Effective dopant diffusivity from pair mass action

Premises for all problems

A dopant atom is either substitutional (A) and immobile, or bound in a mobile pair with a vacancy (AV) or a self-interstitial (AI). The letter X stands for V or I. The numbers per volume of substitutional atoms, free defects and pairs are C_A, C_X and C_AX, all small compared with the density N of lattice sites. The total dopant concentration is C_T = C_A + C_AV + C_AI.

The temperature T is uniform. The crystal is taken as intrinsic, with a uniform Fermi level and no electric field. The charge states of each species are taken to be in equilibrium with the carriers, so they have fixed ratios and are counted together. Pairs form and break up through A + X ⇌ AX and no other reaction, and dopant clusters are excluded. The concentrations C_V and C_I are maintained from outside and need not have their thermal equilibrium values.

Problem 1. Mass action

Species i has energy ε_i and ω_i configurations per site, with ω_A = 1. Its chemical potential is that of an ideal dilute solution, μ_i = ε_i + k_B T ln[C_i/(ω_i N)]. Find K_AX = C_AX/(C_A C_X) in local equilibrium, and the fraction of the dopant bound in each kind of pair.

Solution

Local equilibrium means μ_A + μ_X = μ_AX at each point. Define the binding energy E_X = ε_A + ε_X − ε_AX, positive for a bound pair, and the ratio g_X = ω_AX/ω_X. Collecting the logarithms gives

k_B T ln[C_AX N/(g_X C_A C_X)] = E_X,

and therefore

K_AX = (g_X/N) exp(E_X/k_B T).   (1)

This constant has the dimension of a volume. The number of pairs per substitutional atom is the pure number

r_X = C_AX/C_A = K_AX C_X.

Since C_T = C_A(1 + r_V + r_I), the bound fractions are

C_AX/C_T = r_X/(1 + r_V + r_I).   (2)

At given defect concentrations they do not depend on the dopant concentration.

Problem 2. Diffusivity of a pair

A pair moves as a whole by uncorrelated steps of length a in isotropically distributed directions. Its total step rate is Γ_X = ν exp(−U_X/k_B T), where ν is an attempt frequency and U_X is the barrier of a complete step. Find the pair diffusivity d_AX.

Solution

A step at angle θ to the z axis advances the pair by a cos θ. The average of cos²θ over the sphere is 1/3. Cross terms between uncorrelated steps average to zero, so after a time t

⟨z²⟩ = Γ_X t a²/3.

Comparison with the diffusion law ⟨z²⟩ = 2 d_AX t gives

d_AX = (ν a²/6) exp(−U_X/k_B T).   (3)

Problem 3. Diffusivity of the dopant

The net rate of pair formation per volume is R_X = β_X C_A C_X − κ_X C_AX, where β_X is a capture coefficient and κ_X a dissociation rate. Derive an equation for C_T. Reduce it to Fick's law for local equilibrium and uniform defect concentrations, and take the limit of dilute pairs, r_V + r_I ≪ 1.

Solution

The rate R_X vanishes in equilibrium, so β_X/κ_X = K_AX. Each kind of pair carries the flux −d_AX ∇C_AX, and substitutional atoms carry none. The balance equations are

∂C_A/∂t = −R_V − R_I,
∂C_AX/∂t = d_AX ∇²C_AX + R_X.   (4)

The reaction terms cancel in the sum of the three equations, leaving

∂C_T/∂t = −∇·J, with J = −d_AV ∇C_AV − d_AI ∇C_AI.

In local equilibrium Eq. (2) expresses both pair concentrations through C_T. Then

J = −∇(D_eff C_T) = −D_eff ∇C_T − C_T ∇D_eff,

where

D_eff = (d_AV r_V + d_AI r_I)/(1 + r_V + r_I).   (5)

Thus D_eff is the average of the diffusivities of the three dopant states, weighted by their populations, with zero for the substitutional state.

For uniform C_V and C_I the gradient of D_eff vanishes, and Fick's law follows: ∂C_T/∂t = D_eff ∇²C_T. For dilute pairs the denominator of Eq. (5) tends to 1, and D_eff becomes

D_A = d_AV K_AV C_V + d_AI K_AI C_I.   (6)

The relative error of this last step is (D_A − D_eff)/D_eff = r_V + r_I. Equation (6) rests on dilute pairs, local equilibrium, uniform defect concentrations and the premises stated at the start.

Problem 4. The condition for local equilibrium

Keep one kind of pair, with uniform and constant C_X, and drop the indices on d, r and κ. Without imposing local equilibrium, find the decay rates of a dopant modulation of wave number q. State when Eq. (5) describes the decay.

Solution

Let the modulations of C_A and C_AX be u cos qz and w cos qz. With βC_X = κr, Eqs. (4) become

du/dt = −κr u + κw,
dw/dt = κr u − (κ + dq²)w.

Solutions proportional to exp(−st) exist when the determinant vanishes:

s² − s[κ(1 + r) + dq²] + κr dq² = 0.

Define the migration length λ = √(d/κ), so that a pair gains a mean square displacement 2λ² along z during its mean lifetime 1/κ. With y = q²λ² the roots are

s_± = (κ/2){1 + r + y ± √[(1 + r + y)² − 4ry]}.

As q → 0 the larger root tends to κ(1 + r). This is the rate at which the ratio of pairs to substitutional atoms relaxes to its mass-action value. Expanding the smaller root in y, with D_eff = dr/(1 + r), gives

s_− = D_eff q² [1 − q²λ²/(1 + r)² + O(y²)].   (7)

Fick's law with Eq. (5) predicts the rate D_eff q². For dilute pairs it is therefore recovered when κt ≫ 1 and q²λ² ≪ 1, and its leading relative error in the decay rate is q²λ².

For dilute pairs one also has D_A t/λ² = κrt = βC_X t, which is the mean number of pairings of one dopant atom in the time t. On the scale of the diffusion length, q = 1/√(D_A t), the condition q²λ² ≪ 1 thus requires each atom to pair many times.

Problem 5. Defects out of thermal equilibrium

Let an asterisk mark values at thermal equilibrium of the defects, and put S_X = C_X/C_X*. Express D_A/D_A* through the interstitial fraction f_I = d_AI K_AI C_I*/D_A*. Then suppose that recombination and generation of the defects maintain C_I C_V = C_I* C_V*, and decide when an excess of interstitials speeds up the dopant.

Solution

By Eqs. (1) and (3), K_AX and d_AX do not depend on the defect concentrations. Each term of Eq. (6) therefore scales with its own S_X:

D_A/D_A* = f_I S_I + (1 − f_I) S_V.   (8)

With S_I = S and S_V = 1/S, subtracting 1 and factorising gives

D_A/D_A* − 1 = (S − 1)[f_I (S + 1) − 1]/S.

For S > 1 diffusion is enhanced if f_I > 1/(S + 1). It is retarded if f_I < 1/(S + 1), because the loss of AV transport then outweighs the gain in AI transport.

The same excess of interstitials speeds up one dopant and slows down another, as the curves of Eq. (8) against $S$ show for several fixed $f_I$, with $S_V = 1/S$. The diffusivity falls as $1/S$ for $f_I = 0$, while for $f_I = 1/10$ it passes through a minimum and regains its equilibrium value at $S = 9$. For $f_I = 1/2$ any excess enhances diffusion, and for the boron model of Problem 6, with $f_I$ = 0.967, the diffusivity grows almost in proportion to $S$.

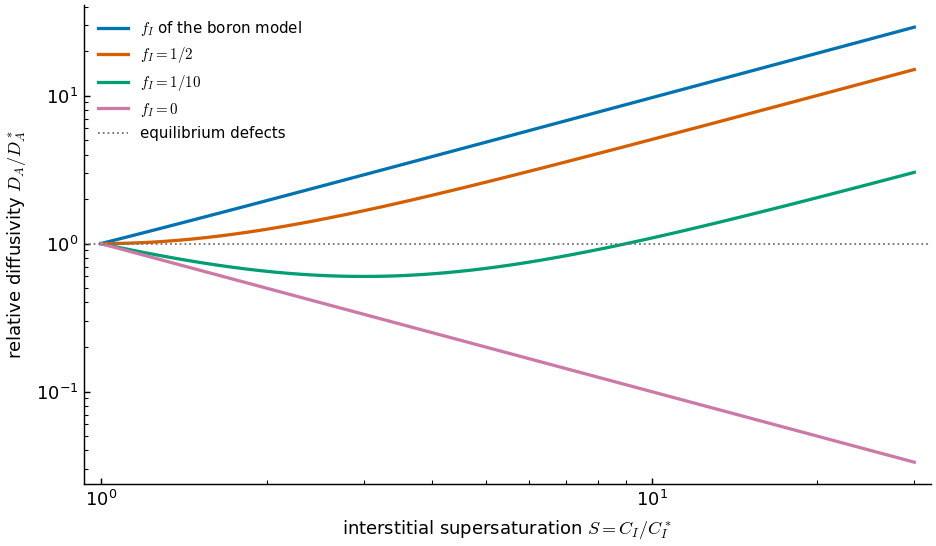

Problem 6. A model of boron in intrinsic silicon at 1000 °C

Take the following assumed parameters. They define a model in which boron moves mainly through AI pairs, and all results below belong to this model.

Site density: N = 5 × 10²² cm⁻³
Step length: a = 0.25 nm
Configuration ratios: g_V = g_I = 4
Capture coefficients: β_V = β_I = 10⁻¹² cm³/s
Intrinsic carrier density: n_i = 5 × 10¹⁸ cm⁻³
Interstitial channel: C_I* = 5 × 10¹⁰ cm⁻³, E_I = 0.9 eV, U_I = 0.8 eV
Vacancy channel: C_V* = 10¹² cm⁻³, E_V = 0.3 eV, U_V = 0.9 eV

Assume also ν = k_B θ_D/h, where θ_D = 645 K is the compiled Debye temperature of silicon (Råsander 2015).

A predeposition has left a dose Q = 10¹² cm⁻² in the half space z > 0, as a half Gaussian of width σ₀ = 50 nm with its peak at the surface. No dopant crosses the surface during a drive-in lasting t = 3600 s.

(a) Find D_A* and f_I.
(b) Check the premises of dilute pairs, local equilibrium and intrinsic material.
(c) Find the final width and surface concentration, first for equilibrium defects and then for a uniform S_I = 5 with S_V = 1/S_I.

Solution

(a) At T = 1273.15 K the thermal energy is k_B T = 0.1097 eV. The attempt frequency is ν = 1.34 × 10¹³ s⁻¹. Equations (1) and (3) give for the AI pairs

K_AI = 2.92 × 10⁻¹⁹ cm³, r_I = 1.46 × 10⁻⁸, d_AI = 9.53 × 10⁻⁷ cm²/s,

and for the AV pairs

K_AV = 1.23 × 10⁻²¹ cm³, r_V = 1.23 × 10⁻⁹, d_AV = 3.83 × 10⁻⁷ cm²/s.

The two terms of Eq. (6) are d_AI r_I = 1.39 × 10⁻¹⁴ cm²/s and d_AV r_V = 4.72 × 10⁻¹⁶ cm²/s. Hence

D_A* = 1.44 × 10⁻¹⁴ cm²/s and f_I = 0.967.

The AI channel dominates although vacancies outnumber interstitials by a factor of 20. Its mass-action constant is 237 times that of the AV channel, and its pair diffusivity is 2.49 times as large.

(b) The pairs are dilute: Eq. (6) differs from Eq. (5) by the relative amount r_V + r_I = 1.58 × 10⁻⁸.

The dissociation rates κ_X = β_X/K_AX give lifetimes of 2.92 × 10⁻⁷ s for AI and 1.23 × 10⁻⁹ s for AV, both far shorter than the drive-in. The migration lengths are λ_I = 5.28 nm and λ_V = 0.217 nm. At the wave number q = 1/σ₀ of the initial profile, q²λ² is 0.011 for AI and 1.9 × 10⁻⁵ for AV. Each channel thus meets both conditions of Problem 4.

The largest boron concentration is the initial surface value C₀ = √(2/π) Q/σ₀ = 1.60 × 10¹⁷ cm⁻³. For singly ionised acceptors, charge neutrality and np = n_i² give the hole density p = C₀/2 + √(C₀²/4 + n_i²). This exceeds n_i by 1.6 percent, which measures the largest departure from intrinsic material.

(c) The solution of Fick's law with zero flux at z = 0 and total dose Q is

C_T(z, t) = √(2/π) (Q/σ) exp(−z²/(2σ²)), with σ² = σ₀² + 2D_A t.

With equilibrium defects the final width is σ = 113 nm, and the surface concentration is 7.03 × 10¹⁶ cm⁻³.

With S_I = 5 the pairs remain dilute, r_V + r_I = 7.33 × 10⁻⁸, and the lifetimes and migration lengths are unchanged. Since f_I > 1/(S_I + 1), diffusion is enhanced. Equation (8) gives D_A/D_A* = 4.84, so that D_A = 6.98 × 10⁻¹⁴ cm²/s. The boron profile of the model then widens to σ = 230 nm, and its surface concentration falls to 3.47 × 10¹⁶ cm⁻³.